THRESHOLD SHIFT OF A FLOATING-GATE CELL FROM A TRAPPED SHEET IN THE TUNNEL OXIDE

STATEMENT

A sheet of trapped charge, Q per unit area, lies in the tunnel oxide at distance x from the silicon. The charge on the floating gate is the same with and without the sheet. The sheet then shifts the threshold voltage measured at the control gate by

  ΔV_T = −Q [ (t − x)/ε + 1/Cpp ].   (1)

Here t is the thickness of the tunnel oxide, ε its absolute permittivity (relative permittivity times ε₀), and Cpp the capacitance between floating gate and control gate, divided by the tunnel area. Trapped electrons have Q < 0 and raise V_T; trapped holes have Q > 0 and lower it.

PREMISES AND CONVENTIONS

The coordinate z runs from the silicon surface, z = 0, through the tunnel oxide to the lower face of the floating gate, z = t. The sheet lies at z = x, with 0 < x < t. All charges are per unit tunnel area. The electric displacement D is positive when it points toward the floating gate. Potentials are measured from the neutral silicon body.

(a) Charge and field in the tunnel oxide are uniform over the tunnel area, and fringing fields are set to zero.

(b) Both dielectrics are linear. The tunnel oxide holds no charge except the sheet, and the interpoly dielectric holds none.

(c) Floating gate and control gate are equipotential conductors. The floating gate couples to the silicon through the tunnel oxide and to the control gate through Cpp. It has no capacitance to the drain, the source or neighbouring cells.

(d) Threshold is the control-gate voltage at which the silicon surface potential reaches a fixed value ψ_T. Doping, temperature and body bias are fixed, and the silicon charge is a function of the surface potential alone. It therefore has the same value Q_T at threshold with and without the sheet.

(e) The floating-gate charge q_F is fixed, and Q does not change while the control-gate voltage is swept.

PROOF

Step 1: the displacement in the tunnel oxide. Apply Gauss's law to a box of unit cross-section. One end lies deep in the neutral silicon, where D = 0, and the other in the oxide. If the second end lies below the sheet, the box encloses Q_T. If it lies above the sheet, the box encloses Q_T + Q. Hence, at threshold,

  D = Q_T        for 0 < z < x,
  D = Q_T + Q    for x < z < t.

The field next to the silicon is thus the same with and without the sheet. The additional displacement Q lies entirely between the sheet and the floating gate.

Step 2: the floating-gate potential. The potential obeys dφ/dz = −D/ε. Integration from the surface value ψ_T gives

  V_F = ψ_T − Q_T x/ε − (Q_T + Q)(t − x)/ε
      = ψ_T − Q_T t/ε − Q(t − x)/ε.   (2)

Contact potentials between the materials are left out of (2). They are constants independent of Q, and they are collected below in one constant W.

Step 3: the charge facing the control gate. The field vanishes inside the floating gate, so its lower face carries the charge that ends the displacement arriving from the oxide, −(Q_T + Q). The total floating-gate charge is q_F, which leaves on the surface facing the control gate

  q_up = q_F + Q_T + Q.

By the definition of Cpp, this charge equals Cpp times the potential of the floating gate minus that of the control gate. The control gate therefore lies at V_F − q_up/Cpp. This step uses the total charge on the upper surface, so it holds also when that surface has a different area from the tunnel oxide.

Step 4: the threshold. Insert (2) and restore the contact constant:

  V_T = W + ψ_T − Q_T t/ε − Q(t − x)/ε − (q_F + Q_T + Q)/Cpp.   (3)

Step 5: the difference. The quantities W, ψ_T, Q_T and q_F are the same with and without the sheet. Subtracting the value of (3) at Q = 0 from its value at Q cancels every term without Q and leaves

  ΔV_T = −Q(t − x)/ε − Q/Cpp,

which is (1). ∎

SECOND PROOF, BY INDUCED CHARGES

The same result follows from the charges that the sheet induces on its two neighbours. Write Ct = ε/t for the tunnel-oxide capacitance per area.

First hold the silicon surface and the floating gate at equal potential, and let the sheet lie φ_s above them. Gauss's law at the sheet requires

  Q = εφ_s/x + εφ_s/(t − x), so φ_s = Q x(t − x)/(εt).

The induced charges are

  on the silicon:        −εφ_s/x = −Q(1 − x/t),
  on the floating gate:  −εφ_s/(t − x) = −Qx/t.

Their sum is −Q. A potential difference between silicon and floating gate adds the ordinary capacitor charges, because the equations are linear.

At threshold neither the surface potential nor the silicon charge may change. If the floating-gate potential changes by ΔV_F, the change of the silicon charge is

  0 = −Ct ΔV_F − Q(1 − x/t),

and therefore

  ΔV_F = −Q(1 − x/t)/Ct = −Q(t − x)/ε.   (4)

The floating-gate charge is also unchanged. The sum of the changes on its lower and upper surfaces must vanish:

  0 = Ct ΔV_F − Qx/t + Cpp(ΔV_F − ΔV_T).

By (4), the first two terms are −Q(1 − x/t) − Qx/t = −Q. Solving for ΔV_T gives ΔV_T = ΔV_F − Q/Cpp, which is again (1).

CONSEQUENCES

1. Position of the sheet. As x approaches 0, the shift approaches −Q(1/Ct + 1/Cpp). As x approaches t, it approaches −Q/Cpp. Between these limits its magnitude falls linearly with x.

2. Large Cpp. For fixed Q, x, t and ε, letting Cpp grow without bound gives

  ΔV_T → −Q(t − x)/ε.

The remaining term is the shift (4) of the floating-gate potential at threshold. A larger interpoly capacitance thus reduces the magnitude of the second term of (1) and leaves the first unchanged.

3. Comparison with stored charge. By (3), a charge q added to the floating gate shifts the threshold by −q/Cpp. The ratio of the shift from a trapped charge to that from an equal stored charge is

  r = 1 + Cpp(t − x)/ε.   (5)

This ratio increases with Cpp. A larger Cpp therefore reduces the absolute shift from the trapped sheet, but increases that shift relative to the one from an equal stored charge.

4. Charge taken from the floating gate. If the trapped charge Q comes from the floating gate itself, q_F changes by −Q and premise (e) no longer holds. Equation (3) then contains the additional shift +Q/Cpp, which cancels the second term of (1). The total shift is −Q(t − x)/ε for every Cpp.

5. Coupling ratio. Let γ = Cpp/(Cpp + Ct). Dividing the floating-gate shift (4) by γ gives

  ΔV_F/γ = −Q(t − x)/ε − Q(1 − x/t)/Cpp.

This differs from (1) by the missing term −Qx/(t Cpp). The missing term comes from the charge −Qx/t that the sheet induces on the floating gate. Division by γ alone omits this charge.

6. Distributed charge. For a volume density ρ(z) in the tunnel oxide, each layer dz is a sheet of charge ρ dz. Equation (3) is linear in the sheet charge, so the shifts add:

  ΔV_T = −∫₀ᵗ ρ(z) [ (t − z)/ε + 1/Cpp ] dz.

If the total charge Q = ∫₀ᵗ ρ dz is not zero, define the centroid x_c = (1/Q) ∫₀ᵗ zρ dz. The bracket is linear in z, so the integral equals (1) with x replaced by x_c. One threshold shift therefore fixes a combination of Q and x_c, not both separately.

NUMERICAL ILLUSTRATION: HIGH-K INTERPOLY DIELECTRIC

Consider a planar model cell whose tunnel oxide is 8 nm thick and whose interpoly dielectric is 10 nm thick. The assumed relative permittivities are 3.9 for the tunnel oxide and 20 for the high-k interpoly dielectric. Cycling leaves an assumed sheet of 10¹² trapped electrons per cm² at an assumed distance of 3 nm from the silicon. The floating-gate charge is the same before and after.

The two gates have equal facing areas, each equal to the tunnel area. The parallel-plate formula gives Cpp = κ_p ε₀/d_p, where κ_p and d_p are the relative permittivity and thickness of the interpoly dielectric. It is convenient to express this capacitance as a thickness of tunnel oxide:

  ε/Cpp = 1.95 nm.

The distance from the sheet to the floating gate is t − x = 5 nm. This is larger than ε/Cpp, so Cpp is large in the sense that the oxide term of (1) exceeds the interpoly term.

With Q = −eN, where e is the elementary charge and N the number of trapped electrons per area, the terms are

  oxide term:      eN(t − x)/ε = 0.232 V,
  interpoly term:  eN/Cpp = 0.0905 V,
  total shift:     ΔV_T = +0.322 V.

Division of the floating-gate shift by the coupling ratio would give 0.289 V, which is too small because it omits the induced charge of consequence 5. By (5), one trapped electron in this model cell shifts the threshold as much as 3.56 electrons stored on the floating gate.

The threshold shift ΔV_T of the model cell is plotted against the distance x of the sheet from the silicon, with N = 10¹² cm⁻², t = 8 nm and ε/Cpp = 1.95 nm held fixed. The full result (1) falls linearly to eN/Cpp = 0.0905 V at the floating gate, whereas the estimate ΔV_F/γ falls to zero there. The two agree at the silicon surface, and the gap between them grows in proportion to x.

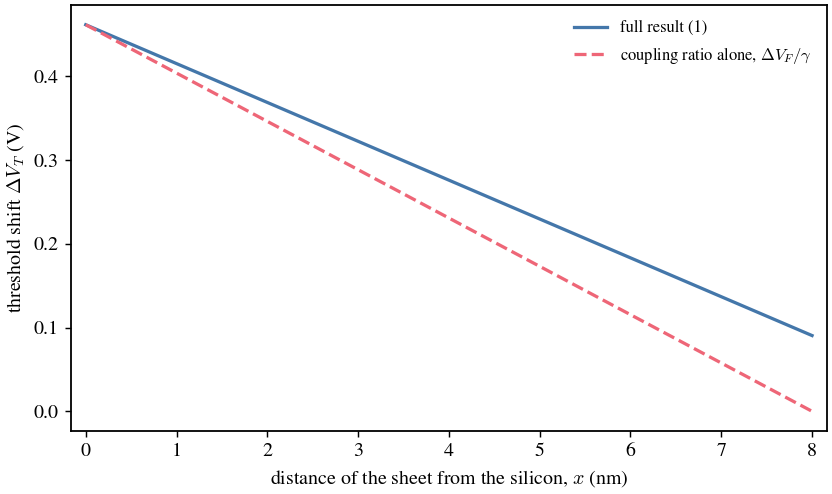

